Dear colleague,

The electron density under a GaN cap falls as you thicken the cap. If the barrier is thicker than a threshold $d_0$, holes eventually collect at the cap's lower interface; from there on, with confinement and filling energies neglected, the electron density keeps one value, independent of cap thickness and surface barrier. The seven problems below derive that value and apply it to your superjunction.

\section*{Premises and conventions}

From the surface down, the metal-polar stack consists of a GaN cap of thickness $t$, an AlGaN barrier of thickness $d$ and a thick GaN buffer. The coordinate $z$ starts at the surface and points into the crystal, and a field $F$ is positive along $+z$. The permittivities are $\varepsilon_c$ in the cap and $\varepsilon_b$ in the barrier, and $q>0$ is the elementary charge.

\begin{itemize}
\item The polarisation difference between AlGaN and GaN puts a fixed charge per area $-\sigma$ at $z=t$ and $+\sigma$ at $z=t+d$, with $\sigma>0$.
\item The layers are undoped. Electrons of sheet density $n$ sit on the GaN side of the lower interface, and holes of sheet density $p$ on the GaN side of the upper one. The band offsets keep both out of the barrier.
\item The buffer below the electrons and the space above the surface are field-free. All charge at the surface, polarisation charge included, is called $Q_s$.
\item The stack is in equilibrium, with one Fermi level, taken as the zero of energy.
\item $E(z)$ is the GaN conduction-band edge. Inside the barrier it is continued by subtracting the conduction-band offset from the AlGaN edge, so that $E(z)$ is continuous and obeys $dE/dz=qF$.
\item The surface pins $E(0)=\Phi$, with $0<\Phi<E_g$, where $E_g$ is the band gap of GaN.
\item Up to Problem 5, confinement and filling energies are neglected and the gases are thin sheets. A gas is empty while its band edge has not reached the Fermi level; once the gas is occupied, the edge stays at that level. An edge never crosses it.
\end{itemize}

\section*{Problem 1. Fields from charges}

Find the fields $F_c$ in the cap and $F_b$ in the barrier, and the surface charge $Q_s$, for given $n$ and $p$.

\textbf{Solution.} Gauss's law equates the jump of $\varepsilon F$ across an interface to the charge per area there. At the lower interface the field below is zero, so
\begin{equation}
0-\varepsilon_b F_b=\sigma-qn ,\qquad F_b=-\frac{\sigma-qn}{\varepsilon_b}.
\label{eq:Fb}
\end{equation}
At the upper interface
\begin{equation}
\varepsilon_b F_b-\varepsilon_c F_c=-\sigma+qp .
\end{equation}
Inserting $F_b$ removes $\sigma$:
\begin{equation}
F_c=\frac{q(n-p)}{\varepsilon_c}.
\label{eq:Fc}
\end{equation}
The space above the surface is field-free, hence $Q_s=\varepsilon_cF_c=q(n-p)$. Without holes, the surface carries the full countercharge of the electrons.

\section*{Problem 2. The falling density under a thin cap}

Let $p=0$ and $q\sigma d/\varepsilon_b>\Phi$. Find $n$ as a function of $t$.

\textbf{Solution.} With $n=0$ the cap would be field-free and the edge at the lower interface would lie at $\Phi-q\sigma d/\varepsilon_b<0$, which the occupation rule forbids. Electrons are therefore present, and $E(t+d)=0$. Integrating $dE/dz=qF$ from the surface to the lower interface gives
\begin{equation}
\Phi+\frac{q^2nt}{\varepsilon_c}-\frac{q(\sigma-qn)d}{\varepsilon_b}=0 .
\end{equation}
Solving for $n$,
\begin{equation}
n(t)=\frac{q\sigma d/\varepsilon_b-\Phi}{q^2\left(t/\varepsilon_c+d/\varepsilon_b\right)} .
\label{eq:thin}
\end{equation}
Its slope is
\begin{equation}
\frac{dn}{dt}=-\frac{n}{\varepsilon_c\left(t/\varepsilon_c+d/\varepsilon_b\right)}<0 .
\end{equation}
The numerator of \eqref{eq:thin} is fixed while the cap adds to the denominator, so each added nanometre of cap lowers the density.

\section*{Problem 3. The cap thickness at which holes appear}

At which electron density does the GaN valence band reach the Fermi level, and which cap and barrier thicknesses does this require?

\textbf{Solution.} Without holes $F_c>0$, so both GaN band edges rise with depth through the cap. The valence edge $E(z)-E_g$ is highest at the cap's lower interface, and holes appear there first. Since $E(t+d)=0$, the conduction edge at that place equals the energy drop across the barrier:
\begin{equation}
E(t)=\frac{q(\sigma-qn)d}{\varepsilon_b}.
\label{eq:drop}
\end{equation}
The valence edge touches the Fermi level when $E(t)=E_g$. The density at that moment is
\begin{equation}
n_{\mathrm{sat}}=\frac{\sigma}{q}-\frac{\varepsilon_b E_g}{q^2d}.
\label{eq:nsat}
\end{equation}
No band offset enters, because both band edges that touch the Fermi level belong to GaN. The permittivity is that of the barrier, where the drop occurs.

The onset thickness $t^*$ follows from the rise of $E$ through the cap, $\Phi+q^2n_{\mathrm{sat}}t^*/\varepsilon_c=E_g$:
\begin{equation}
t^*=\frac{\varepsilon_c\,(E_g-\Phi)}{q^2n_{\mathrm{sat}}}.
\label{eq:tstar}
\end{equation}

As $t$ grows, $n(t)$ in \eqref{eq:thin} tends to zero and $E(t)$ climbs towards $q\sigma d/\varepsilon_b$ without reaching it. The onset therefore exists at a finite cap thickness if and only if $q\sigma d/\varepsilon_b>E_g$, that is
\begin{equation}
d>d_0=\frac{\varepsilon_bE_g}{q\sigma}.
\label{eq:d0}
\end{equation}
This is the condition $n_{\mathrm{sat}}>0$. For a barrier with $d\le d_0$ that still meets the premise of Problem 2, no holes appear and the electron density falls towards zero as the cap thickens.

\section*{Problem 4. Saturation beyond the onset}

Take $d>d_0$ and $t>t^*$. Find $n$, $p$ and $Q_s$.

\textbf{Solution.} Suppose $p=0$. Then \eqref{eq:thin} gives $n<n_{\mathrm{sat}}$, and \eqref{eq:drop} gives $E(t)>E_g$: the valence edge would lie above the Fermi level, against the occupation rule. Holes are therefore present, and $E(t)=E_g$.

Suppose next that $n=0$. The edge at the lower interface would be $E_g-q\sigma d/\varepsilon_b<0$, which is forbidden too. Electrons are therefore present, and $E(t+d)=0$.

With both edges held, the drop across the barrier is $E_g$:
\begin{equation}
\frac{q(\sigma-qn)d}{\varepsilon_b}=E_g
\quad\Longrightarrow\quad n=n_{\mathrm{sat}} .
\end{equation}
Neither $t$ nor $\Phi$ appears in this condition. The cap sets the hole density instead. Its edge rises from $\Phi$ to $E_g$, so \eqref{eq:Fc} gives
\begin{equation}
\frac{q^2(n_{\mathrm{sat}}-p)t}{\varepsilon_c}=E_g-\Phi .
\end{equation}
With \eqref{eq:tstar} this becomes
\begin{equation}
p=n_{\mathrm{sat}}\left(1-\frac{t^*}{t}\right),\qquad
Q_s=qn_{\mathrm{sat}}\frac{t^*}{t}.
\label{eq:p}
\end{equation}
The hole density starts from zero at $t^*$ and approaches $n_{\mathrm{sat}}$ in a thick cap, while the surface charge fades as $1/t$. The holes take over from the surface as countercharge of the electrons. A change of $\Phi$ that leaves $t>t^*$ alters $p$ and not $n$: the hole gas screens the surface.

\section*{Problem 5. The same density from an energy minimum}

In the limit $t\to\infty$, \eqref{eq:p} gives $p=n$ and a field-free cap. Let $m$ be the number of electron--hole pairs per area, with the holes above the barrier and the electrons below it. Find the $m$ of lowest energy.

\textbf{Solution.} At equal electrostatic potential, lifting an electron from the GaN valence band to the GaN conduction band costs $E_g$. The field energy per area is $\varepsilon_bF_b^2d/2$. The sum is
\begin{equation}
w(m)=E_g m+\frac{(\sigma-qm)^2d}{2\varepsilon_b},
\end{equation}
with derivatives
\begin{equation}
w'(m)=E_g-\frac{q(\sigma-qm)d}{\varepsilon_b},\qquad
w''(m)=\frac{q^2d}{\varepsilon_b}>0 .
\end{equation}
For $d>d_0$ the minimum lies at $m=n_{\mathrm{sat}}$, in agreement with \eqref{eq:nsat}. For $d\le d_0$ the slope is nowhere negative for $m\ge0$, and the minimum is $m=0$.

Pairs form as long as carrying an electron across the barrier releases more energy than the gap costs. Each pair weakens the field, and the process stops when the two amounts are equal. The energy released per area is
\begin{equation}
w(0)-w(n_{\mathrm{sat}})=\frac{q^2d\,n_{\mathrm{sat}}^2}{2\varepsilon_b}.
\end{equation}

\section*{Problem 6. What confinement changes}

Let both gases be present and extend into the GaN by a finite depth. At the lower interface the conduction edge now lies $\delta_e$ below the Fermi level, and at the upper interface the GaN valence edge lies $\delta_h$ above it. These energies contain confinement and filling, at the densities that are actually present. Find $n$.

\textbf{Solution.} All electrons still lie between the barrier and the field-free part of the buffer, so \eqref{eq:Fb} holds whatever their depth profile. The band edges are now
\begin{equation}
E(t+d)=-\delta_e,\qquad E(t)=E_g+\delta_h .
\end{equation}
The drop across the barrier is $E_g+\delta_e+\delta_h$, and therefore
\begin{equation}
n=n_{\mathrm{sat}}-\frac{\varepsilon_b(\delta_e+\delta_h)}{q^2d}.
\label{eq:conf}
\end{equation}
Confinement lowers the plateau, and for given $\delta_e+\delta_h$ the shift is inversely proportional to the barrier thickness. Setting both energies to zero restores \eqref{eq:nsat}.

\section*{Problem 7. Your superjunction}

Your polarisation superjunction has an Al$_{0.23}$Ga$_{0.77}$N barrier of 47~nm between a GaN cap and a GaN buffer. Find the saturated electron density, the cap thickness at which it sets in, and both sheet densities for caps of 5, 10, 40 and 80~nm.

\textbf{Solution.} The following parameters are assumed, so the results are those of the model:
\begin{itemize}
\item polarisation charge $\sigma/q=$ 0.12~nm$^{-2}$;
\item relative permittivities 9.5 in the barrier and 10 in the cap;
\item GaN band gap $E_g=$ 3.4~eV;
\item surface barrier $\Phi=$ 0.8~eV.
\end{itemize}

First comes the condition for saturation. Equation \eqref{eq:d0} gives $d_0=$ 14.9~nm. The barrier is thicker than this, so a hole gas forms under a sufficiently thick cap.

Next comes the plateau. The second term of \eqref{eq:nsat} is 0.0380~nm$^{-2}$, which leaves
\begin{equation}
n_{\mathrm{sat}}=\text{0.0820~nm}^{-2}.
\end{equation}
The barrier field then has the magnitude $E_g/(qd)=$ 0.0723~V/nm and points towards the surface.

The onset follows from \eqref{eq:tstar} as $t^*=$ 17.5~nm. The two thinner caps lie below it and take $n$ from \eqref{eq:thin} with $p=0$. The two thicker caps lie above it and take $n=n_{\mathrm{sat}}$, with $p$ from \eqref{eq:p}:

\begin{center}
\begin{tabular}{ccc}
\hline
$t$ (nm) & $n$ (nm$^{-2}$) & $p$ (nm$^{-2}$)\\
\hline
5 & 0.101 & 0\\
10 & 0.0924 & 0\\
40 & 0.0820 & 0.0461\\
80 & 0.0820 & 0.0641\\
\hline
\end{tabular}
\end{center}

For an assumed sum $\delta_e+\delta_h=$ 0.2~eV, \eqref{eq:conf} lowers the plateau by 0.00223~nm$^{-2}$, to 0.0798~nm$^{-2}$.

With confinement and filling energies neglected, \eqref{eq:nsat} sets the electron density of your layer design once $t>t^*$. Further cap growth then raises the hole density towards the same value $n_{\mathrm{sat}}$ and leaves the electrons as they are.

Sheet density is plotted against cap thickness for the electrons and the holes of your superjunction, with the barrier held at 47 nm, the surface barrier at 0.8 eV and the other parameters as assumed above. The electron curve falls up to $t^*=$ 17.5 nm and is flat from there on, while the hole curve leaves zero at the same thickness and climbs towards the plateau.

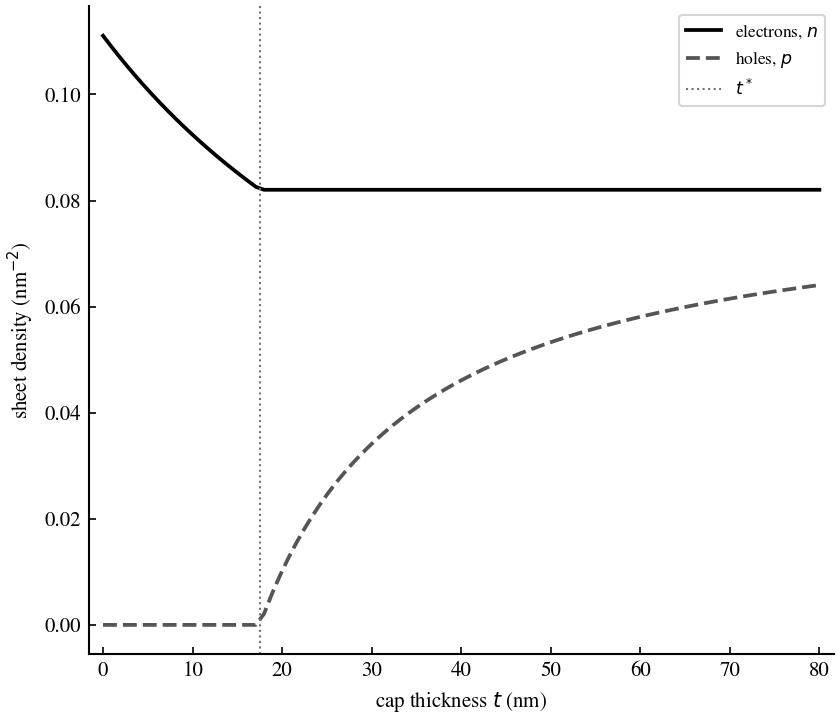

